## Magnetic breakdown in a two-wave model

**Two levels suffice.** Take a model hexagonal metal of free electrons (mass $m$, charge $-e$, SI units) whose Fermi sphere cuts the hexagonal zone face $k_x=G/2$. The field $B$ points along $z$, and the orbit lies in $k_z=0$. The premises are:

- two plane waves, $\mathbf k$ and $\mathbf k-\mathbf G$, with energies linear in the displacement $\mathbf q$ from their crossing at $E_F$;
- a constant spin-orbit coupling, equal to $\pm\Delta=\pm E_g/2$ for the two spin states along a fixed axis;
- no Zeeman term and no scattering.

Rephasing one wave removes the sign of $\Delta$. With Pauli matrices $\tau$ acting on the waves, both spins obey

$$H-E_F=\hbar v_yq_y+\hbar v_xq_x\tau_z+\Delta\tau_x ,$$

where $v_x=v_F\cos\theta$, $v_y=v_F\sin\theta$, and $0<\theta<\pi/2$ is the angle between $\mathbf k$ and $\mathbf G$.

**Where the hyperbola comes from.** At $B=0$, $\det(H-E_F)=0$ gives

$$\frac{q_y^2}{b^2}-\frac{q_x^2}{a^2}=1,\qquad a=\frac{E_g}{2\hbar v_x},\quad b=\frac{E_g}{2\hbar v_y}.$$

Each branch belongs to one band. An electron that stays in one plane wave follows an asymptote and changes band: this is breakdown.

**No trajectory is needed.** In the field, $[q_x,q_y]=-i/l^2$ with $l^2=\hbar/eB$, so $q_y=il^{-2}\partial/\partial q_x$. With $s=-q_xl\sqrt{v_x/v_y}$, the stationary equation at $E_F$ for the wave amplitudes $u,w$ becomes

$$iu'=-su+\delta w,\qquad iw'=\delta u+sw,\qquad \delta^2=abl^2 .$$

This has the Landau-Zener form. Since $\dot q_x=-v_y/l^2$ for both waves, the flux runs toward increasing $s$ and is proportional to the conserved $|u|^2+|w|^2$.

**The closed solution.** Eliminating $w$ gives $u''+(s^2+\delta^2-i)u=0$. In parabolic cylinder functions, the solution with $w\to0$ as $s\to-\infty$ is

$$u=D_\nu(z),\qquad w=\tfrac12(1-i)\,\delta\,D_{\nu-1}(z),$$

with index $\nu=i\delta^2/2$ and argument $z=(i-1)s$. At both ends $D_\nu\to z^\nu e^{-z^2/4}$, up to terms that decay as $1/|s|$, so $|u|^2\to e^{-\delta^2\arg z}$. The incoming end has $\arg z=-\pi/4$, the outgoing end $3\pi/4$. The ratio of outgoing to incoming $|u|^2$ is the breakdown probability, for any $\delta$:

$$P=e^{-\pi\delta^2}=e^{-\pi abl^2}.$$

**Why $E_g^2/E_F$ appears.** Because $v_xv_y=E_F\sin2\theta/m$, with $\omega_c=eB/m$,

$$P=\exp\left(-\frac{\pi E_g^2}{4\hbar\omega_cE_F\sin2\theta}\right)=e^{-B_0/B},\qquad B_0=\frac{\pi mE_g^2}{4\hbar eE_F\sin2\theta}.$$

The gap thus competes with $\sqrt{\hbar\omega_cE_F\sin2\theta}$. For $\sin2\theta$ of order one, breakdown sets in at $\hbar\omega_c\sim E_g^2/E_F$, which is Blount's criterion.

**Comparison with the general statement.** For constant coupling and levels separating at a constant rate $r$, the Landau-Zener formula is $P=\exp(-2\pi\Delta^2/\hbar r)$. Two linear bands with in-plane velocities $\mathbf v_1,\mathbf v_2$, swept by the Lorentz force on their mean velocity, have $r=eB|\mathbf v_1\times\mathbf v_2|$. Here $|\mathbf v_1\times\mathbf v_2|=2v_xv_y$, which reproduces the model's exponent, numerical factor included.

**Numbers.** Assume $E_F=7$ eV, $E_g=10$ meV, $\cos\theta=0.5$ and the free-electron mass. The model then has $a=0.00968$ nm⁻¹, $b=0.00559$ nm⁻¹ and $B_0=0.112$ T. The last column evaluates the closed solution at $S=10000$.

| $B$ (T) | $abl^2$ | $e^{-B_0/B}$ | $\lvert u(S)/u(-S)\rvert^2$ |
|---|---|---|---|
| 0.05 | 0.712 | 0.107 | 0.107 |
| 0.2 | 0.178 | 0.571 | 0.571 |
| 1 | 0.0356 | 0.894 | 0.894 |

At $B_0$ the cyclotron energy is 0.0130 meV, less than a hundredth of the gap; $\hbar\omega_c=E_g$ would require 86.4 T.

The competition of the gap with $\sqrt{\hbar\omega_cE_F\sin2\theta}$ sets the field scale of $P=e^{-B_0/B}$, plotted here against $B$ on a logarithmic axis for $E_F=7$ eV, $E_g=10$ meV and $\cos\theta=0.5$. The points are the three ratios $|u(S)/u(-S)|^2$ from the table, and they fall on the curve. The probability reaches 0.37 at $B_0$ and is already 0.89 at 1 T, so breakdown is practically complete long before $\hbar\omega_c$ equals the gap.

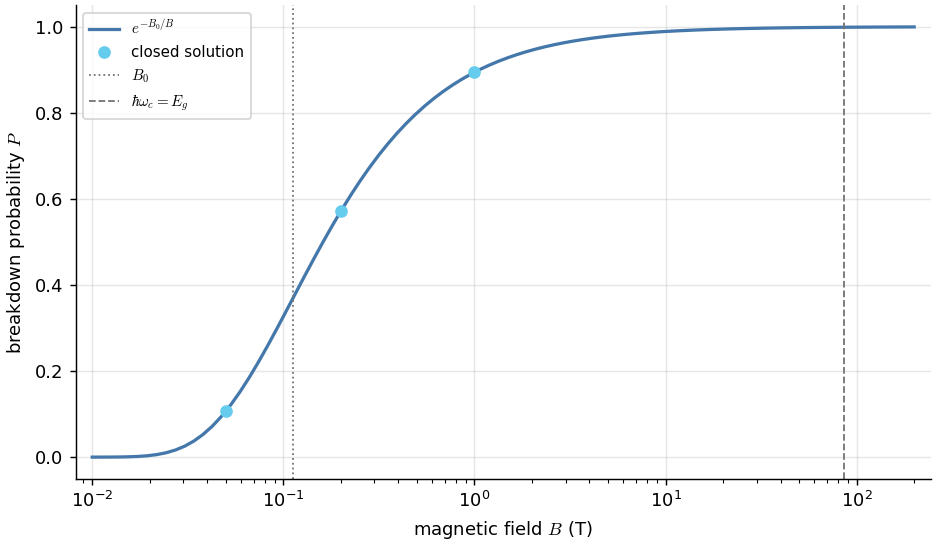

